Cross-derivative test linking activation energy and field acceleration

Student: I have an SiO₂ gate oxide whose lifetime t depends on field E and temperature T. I fit an activation energy along the temperature axis and a field acceleration along the field axis. Those are two separate experiments, so why should one fit constrain the other?

Lecturer: Because both are slopes of one surface. Let b = 1/(k_B T), let t₀ be a fixed reference time, and define

L(E,b) = ln(t/t₀).

The local activation energy and the local field acceleration are

Eₐ = (∂L/∂b)_E,  γ = −(∂L/∂E)_T.

With this sign, γ is positive where the lifetime falls with field. Since b is a one-to-one function of T, holding T fixed is the same as holding b fixed. The claim is

(∂Eₐ/∂E)_T = −(∂γ/∂b)_E.

Student: You took the logarithm of a time divided by an arbitrary t₀. Doesn't the claim depend on it?

Lecturer: Changing t₀ adds a constant to L. Both slopes are derivatives of L, so neither changes.

FIRST DERIVATION: DIFFERENTIATE TWICE

Lecturer: Suppose L has continuous second partial derivatives near the point of interest. Differentiate the activation energy with respect to field:

(∂Eₐ/∂E)_T = ∂/∂E (∂L/∂b) = ∂²L/∂E∂b.

Differentiate the field acceleration with respect to b:

(∂γ/∂b)_E = −∂/∂b (∂L/∂E) = −∂²L/∂b∂E.

Schwarz's theorem says that continuous mixed second derivatives are equal, whichever variable comes first. Hence

(∂Eₐ/∂E)_T = ∂²L/∂E∂b = ∂²L/∂b∂E = −(∂γ/∂b)_E.

Student: I vary temperature, not b. What does the claim say in T?

Lecturer: From b = 1/(k_B T) follows db/dT = −1/(k_B T²), so ∂/∂b = −k_B T² ∂/∂T at fixed E. The relation becomes

(∂Eₐ/∂E)_T = k_B T² (∂γ/∂T)_E.

If the activation energy falls with field, γ falls with temperature.

SECOND DERIVATION: TWO PATHS TO THE SAME LIFETIME

Student: The first derivation rests on a theorem about swapping derivatives. Can you reach the result without it?

Lecturer: Yes, by adding up changes of L along paths. Take fields E₁ < E₂ and inverse temperatures b₁ < b₂, so that b₁ is the hot side. Go from the corner (E₁,b₁) to the corner (E₂,b₂) in two ways.

Path A cools at the low field, then raises the field in the cold:

ΔL = ∫ from b₁ to b₂ of Eₐ(E₁,b) db − ∫ from E₁ to E₂ of γ(E,b₂) dE.

Path B raises the field in the heat, then cools at the high field:

ΔL = −∫ from E₁ to E₂ of γ(E,b₁) dE + ∫ from b₁ to b₂ of Eₐ(E₂,b) db.

Each integral is the fundamental theorem of calculus on one edge. L has one value at each corner, so the two totals agree. Collecting terms gives the loop relation

∫ from b₁ to b₂ of [Eₐ(E₂,b) − Eₐ(E₁,b)] db
= −∫ from E₁ to E₂ of [γ(E,b₂) − γ(E,b₁)] dE.

Student: That is a statement about a whole rectangle. I asked about a point.

Lecturer: Then shrink the rectangle. Write P = (∂Eₐ/∂E)_T and Q = (∂γ/∂b)_E, and let both be continuous. The bracket on the left is the integral of P over the field interval. The bracket on the right is the integral of Q over the b interval. So the loop relation reads

∬ P = −∬ Q

over the rectangle, with each double integral taken in its own order. Put the lower corner at (E,b), give the rectangle sides δ and ε, and divide by the area δε. This leaves the mean of P on the left and minus the mean of Q on the right. As δ and ε go to zero, the mean of a continuous function tends to its value at the corner. Therefore P = −Q at (E,b), which is the claim. No derivatives were swapped.

A MODEL OXIDE

Student: Show me numbers.

Lecturer: Take a model SiO₂ lifetime between 25 and 200 °C and between 8 and 11 MV/cm:

L = b(H − pE),

with an assumed zero-field barrier H = 2 eV and an assumed barrier lowering p = 0.1 eV per MV/cm. Differentiation gives

Eₐ = H − pE,  γ = pb.

The activation energy is 1.20 eV at the lower field and 0.900 eV at the higher one. The field acceleration is 3.89 cm/MV at the lower temperature and 2.45 cm/MV at the higher one. The slope of Eₐ with field is −0.100 eV per MV/cm. Minus the slope of γ with b is −0.100 eV per MV/cm. Both equal −p.

How does a field-dependent activation energy show up in the field acceleration? Plot L against b at fixed fields of 8 and 11 MV/cm, with H = 2 eV and p = 0.1 eV per MV/cm: the slope of each line is Eₐ, and the vertical gap between the lines is γ times the field difference. The high-field line is less steep, so the gap widens towards the cold side, at larger b, and γ grows with it.

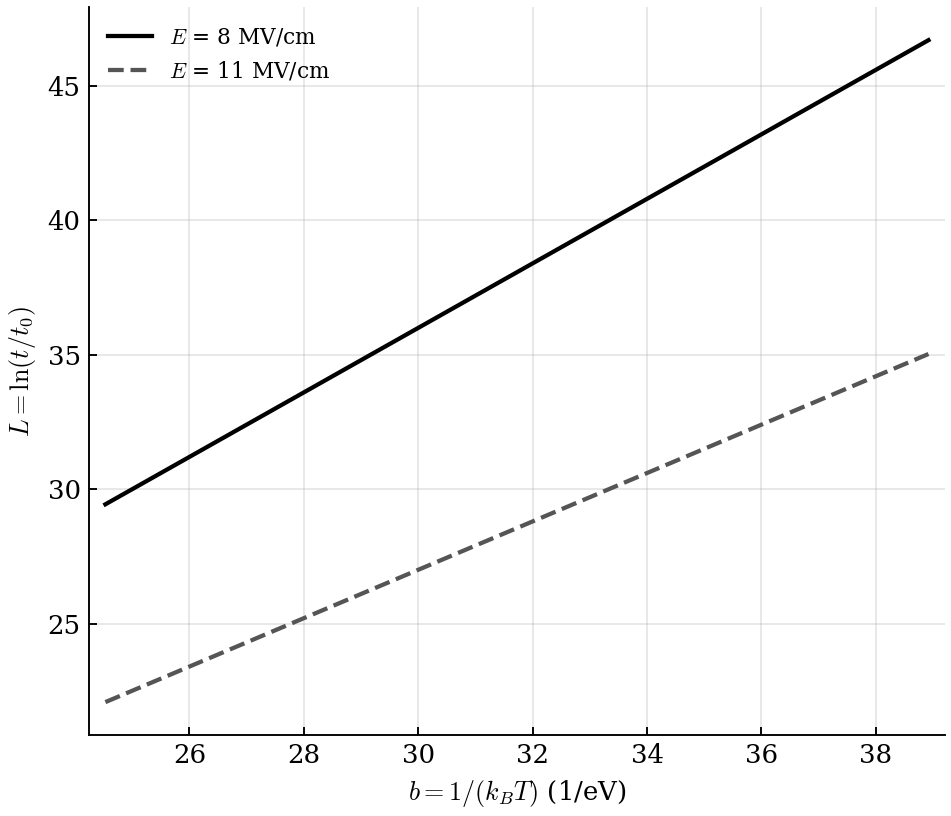

Student: I would rather keep this γ = pb and use one constant activation energy A.

Lecturer: Then your lifetime depends on the path. With ΔE = E₂ − E₁ and Δb = b₂ − b₁, your pair gives

path A: ΔL = AΔb − pb₂ΔE,
path B: ΔL = AΔb − pb₁ΔE.

The constant A cancels from the difference, which is −pΔEΔb. Across the full window of the model, path A predicts a lifetime shorter than path B by a factor

exp(pΔEΔb) = 75.1.

Two answers for one oxide at one field and one temperature mean that no lifetime function t(E,T) has your pair as its slopes.

WHAT A CONSTANT ACTIVATION ENERGY REQUIRES

Student: So if Eₐ does not depend on field, γ must be a constant?

Lecturer: It must be constant in temperature. Let Eₐ be independent of field throughout a rectangle in E and b. Then ∂γ/∂b = 0 everywhere in it, so at each fixed E the value of γ is the same for all b. Conversely, if γ is independent of temperature throughout the rectangle, then ∂Eₐ/∂E = 0 and Eₐ is independent of field.

Student: But γ may still change with field?

Lecturer: Yes. Write the field-independent activation energy as A(b). Integrating from b₁ at fixed E gives

L(E,b) = B(E) + ∫ from b₁ to b of A(b′) db′,

where B(E) = L(E,b₁). Then γ = −dB/dE, which contains no b but may contain E. For example, B = G/E with constant G gives γ = G/E².

CAN THE TEST FAIL?

Student: If every smooth lifetime passes, the test tells me nothing. I could measure four lifetimes at the corners and announce success.

Lecturer: With those four lifetimes alone, you would indeed learn nothing from the agreement. Call the average slopes between corners Ēₐ and γ̄:

Ēₐ(E) = [L(E,b₂) − L(E,b₁)]/Δb,
γ̄(b) = [L(E₁,b) − L(E₂,b)]/ΔE.

Now form the combination

D = L(E₂,b₂) − L(E₁,b₂) − L(E₂,b₁) + L(E₁,b₁).

Substitution gives

[Ēₐ(E₂) − Ēₐ(E₁)]/ΔE = D/(ΔEΔb) = −[γ̄(b₂) − γ̄(b₁)]/Δb.

This holds for any four positive lifetimes, including wrongly recorded ones. Agreement here therefore does not validate the readings.

Student: Then where does the test bite?

Lecturer: On functions Eₐ(E,b) and γ(E,b) that are proposed separately. Your constant A with γ = pb failed for that reason. The value of D carries information too: if Eₐ is independent of field throughout the rectangle, the loop relation gives D = 0. A nonzero D from error-free lifetimes rules out a field-independent Eₐ there, and by the same relation a temperature-independent γ.

WHAT EACH ROUTE ASSUMES

Student: List the premises, so I know what I am signing up for.

Lecturer: Both routes assume one positive, single-valued lifetime t(E,T). Everything else that affects it, including oxide thickness, area and the failure criterion, is held fixed. Both use the same definitions of Eₐ and γ. Neither assumes a constant activation energy or a particular field law.

The first route assumes that L has continuous second partial derivatives in a neighbourhood of the point. It uses Schwarz's theorem and gives the relation at that point.

The second route needs less for its loop relation: L has continuous first partial derivatives on the rectangle, edges included. To reach the relation at a point, it also assumes that ∂Eₐ/∂E and ∂γ/∂b exist and are continuous nearby. It does not require the unmixed second derivatives ∂²L/∂E² and ∂²L/∂b² to exist.

Student: And the step from a point to my whole stress window?

Lecturer: That step assumes the relation at every point of the rectangle. Zero slope at one point fixes nothing elsewhere; zero slope along the whole temperature interval makes γ independent of temperature at that field.